Dear Mira,

A silver cell with an electronic leak shows less than its Nernst voltage at open circuit, and the missing part measures the silver that moves through the electrolyte while no current flows outside. I have set this out as a problem with numbers for a model of your Ag/Ag-doped GeSe$_2$/W stack. The transport parameters and the silver activity at the tungsten contact are assumed, so the results belong to the model.

\section*{Problem}

An electrolyte film of thickness $L$ lies between a silver electrode at $x=0$ and a tungsten electrode at $x=L$. Silver ions Ag$^+$ and electrons are mobile in the film; the host is immobile. The silver activity $a$ is referred to pure solid silver. It is $a=1$ in the film at the silver contact and $a=a_{\mathrm W}$ in the film at the tungsten contact. The data are:

\begin{center}
\begin{tabular}{lll}
temperature & $T$ & 300 K (given)\\
film thickness & $L$ & 50 nm (given)\\
silver activity at tungsten & $a_{\mathrm W}$ & 0.001 (assumed)\\
ionic conductivity & $\sigma_{\mathrm{ion}}$ & 0.01 S/m (assumed)\\
electronic conductivity at $a=1$ & $\sigma_1$ & 0.001 S/m (assumed)
\end{tabular}
\end{center}

The ionic conductivity is uniform. Two cases are set for the electronic conductivity $\sigma_{\mathrm e}$:

\begin{itemize}
\item Case A: $\sigma_{\mathrm e}=\sigma_1$ throughout the film.
\item Case B: the chemical potential of the silver ions is uniform, and the electrons are dilute and nondegenerate, with uniform mobility and a uniform standard chemical potential.
\end{itemize}

(a) Derive the open-circuit voltage, with its polarity, and evaluate it for case A.

(b) Evaluate it for case B.

(c) Find the thickness-averaged current density of silver ions inside the film at open circuit, in both cases.

\section*{Premises and signs}

I keep a general ion charge $ze$ in the derivation, with $e>0$ the elementary charge, and set $z=1$ for silver at the end. All chemical potentials are energies per particle. The voltage $V$ is the potential of the tungsten terminal minus that of the silver terminal, read through leads of one and the same metal. Current density is positive from silver to tungsten.

The temperature is uniform, the film is locally neutral, and each carrier is driven by the gradient of its own electrochemical potential. Electrons are in equilibrium across both contacts. Inside the film the reaction M $\rightleftharpoons$ M$^{z+}$ + $z$e$^-$ is in local equilibrium, so the chemical potential of neutral metal is
\begin{equation}
\mu_{\mathrm M}=\eta_{\mathrm{ion}}+z\,\eta_{\mathrm e},
\label{eq:local}
\end{equation}
where $\eta_{\mathrm{ion}}$ and $\eta_{\mathrm e}$ are the electrochemical potentials of ions and electrons. The electrostatic terms $+ze\phi$ and $-ze\phi$ cancel in this sum.

\section*{Solution of (a): the voltage}

The two partial current densities are
\begin{equation}
j_{\mathrm{ion}}=-\frac{\sigma_{\mathrm{ion}}}{ze}\frac{d\eta_{\mathrm{ion}}}{dx},
\qquad
j_{\mathrm e}=+\frac{\sigma_{\mathrm e}}{e}\frac{d\eta_{\mathrm e}}{dx}.
\label{eq:currents}
\end{equation}
The plus sign in the second expression comes from the negative charge of the electron.

Local neutrality keeps the charge density constant in time, so charge conservation makes $j_{\mathrm{ion}}+j_{\mathrm e}$ independent of $x$. No current flows in the leads at open circuit, and the sum is therefore zero at every $x$:
\begin{equation}
\frac{\sigma_{\mathrm{ion}}}{z}\frac{d\eta_{\mathrm{ion}}}{dx}
=\sigma_{\mathrm e}\frac{d\eta_{\mathrm e}}{dx}.
\label{eq:open}
\end{equation}
The separate currents need not vanish.

Equation (\ref{eq:local}) gives $d\eta_{\mathrm{ion}}=d\mu_{\mathrm M}-z\,d\eta_{\mathrm e}$. Inserting this in (\ref{eq:open}) and collecting the terms in $\eta_{\mathrm e}$ yields
\begin{equation}
\frac{d\eta_{\mathrm e}}{dx}=\frac{t_{\mathrm{ion}}}{z}\frac{d\mu_{\mathrm M}}{dx},
\qquad
t_{\mathrm{ion}}=\frac{\sigma_{\mathrm{ion}}}{\sigma_{\mathrm{ion}}+\sigma_{\mathrm e}}.
\label{eq:grad}
\end{equation}
The ratio $t_{\mathrm{ion}}$ is the ionic transference number.

The voltmeter compares the electrochemical potentials of electrons in its two leads. These equal the values in the film at the two contacts, because electrons are in equilibrium there and no current flows in the metals. Hence $V=[\eta_{\mathrm e}(0)-\eta_{\mathrm e}(L)]/e$, and integration of (\ref{eq:grad}) gives
\begin{equation}
V=\frac{1}{ze}\int_{\mu_{\mathrm M}(L)}^{\mu_{\mathrm M}(0)}t_{\mathrm{ion}}\,d\mu_{\mathrm M}.
\label{eq:emf}
\end{equation}
Since $t_{\mathrm{ion}}$ is positive and the silver electrode has the higher $\mu_{\mathrm M}$, the tungsten terminal is positive. When $t_{\mathrm{ion}}$ depends on position through $\mu_{\mathrm M}$ alone, the integral depends on the two end values and not on the profile between them. A steady state is not required.

With $\mu_{\mathrm M}=\mu_{\mathrm M}^{\circ}+k_{\mathrm B}T\ln a$ and $t_{\mathrm{ion}}=1$, equation (\ref{eq:emf}) becomes the Nernst voltage. For $z=1$,
\begin{equation}
V_{\mathrm N}=\frac{k_{\mathrm B}T}{e}\ln\frac{1}{a_{\mathrm W}}.
\label{eq:nernst}
\end{equation}
The thermal voltage $k_{\mathrm B}T/e$ is 25.9 mV and the logarithm is 6.91, so
\begin{equation}
V_{\mathrm N}=(25.9\ \mathrm{mV})\times 6.91=179\ \mathrm{mV}.
\end{equation}

In case A the transference number is uniform and comes out of the integral:
\begin{equation}
V_{\mathrm A}=t_{\mathrm{ion}}V_{\mathrm N},
\qquad
t_{\mathrm{ion}}=\frac{0.01\ \mathrm{S/m}}{(0.01+0.001)\ \mathrm{S/m}}=0.909.
\label{eq:caseA}
\end{equation}
The conduction is mostly ionic, and the open-circuit voltage is
\begin{equation}
V_{\mathrm A}=0.909\times(179\ \mathrm{mV})=162\ \mathrm{mV}.
\end{equation}
The leak costs 16.2 mV.

\section*{Solution of (b): a leak that follows the silver activity}

The electronic conductivity must first be written as a function of $a$. For $z=1$ the electrostatic terms in (\ref{eq:local}) cancel, and $\mu_{\mathrm M}$ is the sum of the chemical potentials of ions and electrons. The ionic part is uniform in case B. The electronic part is a constant plus $k_{\mathrm B}T\ln n$, where $n$ is the electron concentration. Comparison with $k_{\mathrm B}T\ln a$ shows that $n$ is proportional to $a$. With uniform mobility,
\begin{equation}
\sigma_{\mathrm e}=\sigma_1 a,
\qquad
t_{\mathrm{ion}}=\frac{1}{1+ra},
\qquad
r=\frac{\sigma_1}{\sigma_{\mathrm{ion}}}=0.100.
\label{eq:leakB}
\end{equation}
The transference number rises from 0.909 at the silver contact to 0.99990 at the tungsten contact.

Put $d\mu_{\mathrm M}=k_{\mathrm B}T\,da/a$ into (\ref{eq:emf}). The partial fractions
\begin{equation}
\frac{1}{a(1+ra)}=\frac{1}{a}-\frac{r}{1+ra}
\end{equation}
have the antiderivative $\ln[a/(1+ra)]$, so
\begin{equation}
V_{\mathrm B}=\frac{k_{\mathrm B}T}{e}\int_{a_{\mathrm W}}^{1}\frac{da}{a(1+ra)}
=V_{\mathrm N}-\frac{k_{\mathrm B}T}{e}\ln\frac{1+r}{1+ra_{\mathrm W}}.
\label{eq:caseB}
\end{equation}
The subtracted term is
\begin{equation}
(25.9\ \mathrm{mV})\times 0.09521=2.46\ \mathrm{mV},
\end{equation}
which leaves $V_{\mathrm B}=176$ mV.

Both cases have the same leak at the silver contact, yet case B loses less voltage, because its electrons thin out towards tungsten. The two losses also differ in how they respond to a lower $a_{\mathrm W}$. In case A the loss is $(1-t_{\mathrm{ion}})V_{\mathrm N}$ and grows in proportion to $\ln(1/a_{\mathrm W})$. In case B it tends to the finite value $(k_{\mathrm B}T/e)\ln(1+r)$ as $a_{\mathrm W}\to0$.

Towards lower $a_{\mathrm W}$ the loss in case A keeps climbing, along a straight line on the logarithmic axis, while the loss in case B levels off at 2.46 mV. The figure shows $V_{\mathrm N}-V$ against $a_{\mathrm W}$ for both cases, with $T=300$ K, $\sigma_{\mathrm{ion}}=0.01$ S/m and $\sigma_1=0.001$ S/m held fixed.

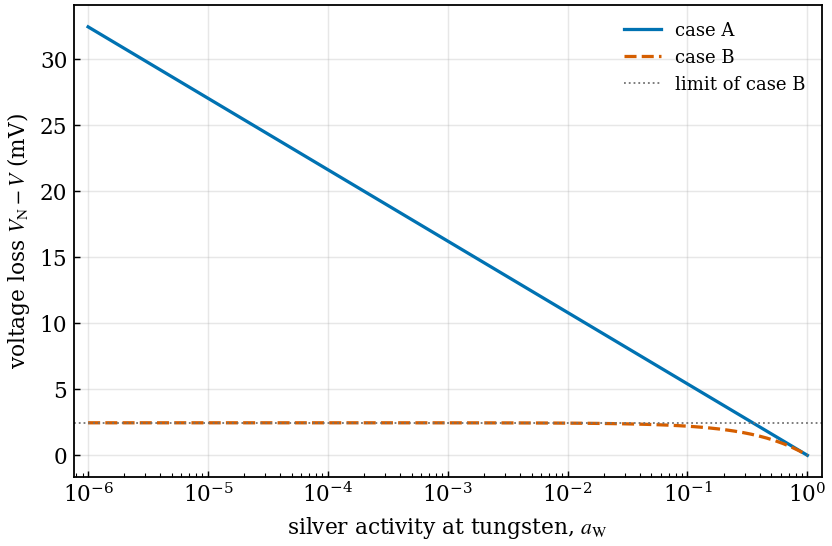

Equation (\ref{eq:emf}) also tells you what a voltage reading determines. Dividing it by the Nernst voltage gives
\begin{equation}
\frac{V}{V_{\mathrm N}}=\frac{1}{\mu_{\mathrm M}(0)-\mu_{\mathrm M}(L)}
\int_{\mu_{\mathrm M}(L)}^{\mu_{\mathrm M}(0)}t_{\mathrm{ion}}\,d\mu_{\mathrm M},
\label{eq:mean}
\end{equation}
the mean of $t_{\mathrm{ion}}$ over the interval of chemical potential. The mean is 0.909 in case A and 0.986 in case B. To extract it from a measured $V$ you need both end activities, since they fix $V_{\mathrm N}$.

\section*{Solution of (c): the current inside the film}

Put $d\eta_{\mathrm{ion}}=d\mu_{\mathrm M}-z\,d\eta_{\mathrm e}$ into the ionic current of (\ref{eq:currents}) and average over the thickness. With uniform $\sigma_{\mathrm{ion}}$,
\begin{equation}
\bar j_{\mathrm{ion}}=\frac{1}{L}\int_0^L j_{\mathrm{ion}}\,dx
=\frac{\sigma_{\mathrm{ion}}}{L}\,(V_{\mathrm N}-V).
\label{eq:jmean}
\end{equation}
The missing voltage is thus the mean ohmic drop of the ions. The sign is positive: silver ions move towards tungsten. The electronic current density is equal and opposite, which means that electrons travel in the same direction as the ions. Together they carry neutral silver across the film.

The prefactor is
\begin{equation}
\frac{\sigma_{\mathrm{ion}}}{L}=\frac{0.01\ \mathrm{S/m}}{50\ \mathrm{nm}}
=20\ \mathrm{A\,V^{-1}\,cm^{-2}}.
\end{equation}
Multiplication by the two voltage losses gives
\begin{equation}
\bar j_{\mathrm{ion,A}}=0.325\ \mathrm{A/cm^2},
\qquad
\bar j_{\mathrm{ion,B}}=0.0492\ \mathrm{A/cm^2}.
\end{equation}

Case A can be checked through the electrons. Averaging the electronic current in (\ref{eq:currents}) with uniform $\sigma_{\mathrm e}=\sigma_1$ gives $\bar j_{\mathrm e}=-\sigma_1V_{\mathrm A}/L$, and therefore
\begin{equation}
\bar j_{\mathrm{ion,A}}=\frac{\sigma_1V_{\mathrm A}}{L}
=\frac{(0.001\ \mathrm{S/m})(162\ \mathrm{mV})}{50\ \mathrm{nm}}
=0.325\ \mathrm{A/cm^2},
\end{equation}
in agreement with the value from the ions.

This is the balance in a voltage divider. The source $V_{\mathrm N}$ drives current through the ionic resistance, 0.0500 $\Omega\,\mathrm{cm^2}$, and back through the electronic one, 0.500 $\Omega\,\mathrm{cm^2}$. The terminals sit across the electronic resistance and show its share of $V_{\mathrm N}$, which is $t_{\mathrm{ion}}V_{\mathrm N}$.

\section*{Results}

\begin{center}
\begin{tabular}{lll}
 & case A & case B\\
Nernst voltage & 179 mV & 179 mV\\
open-circuit voltage & 162 mV & 176 mV\\
mean transference number & 0.909 & 0.986\\
mean ionic current density & 0.325 A/cm$^2$ & 0.0492 A/cm$^2$
\end{tabular}
\end{center}

In both cases tungsten is the positive terminal.

Yours,

Tomas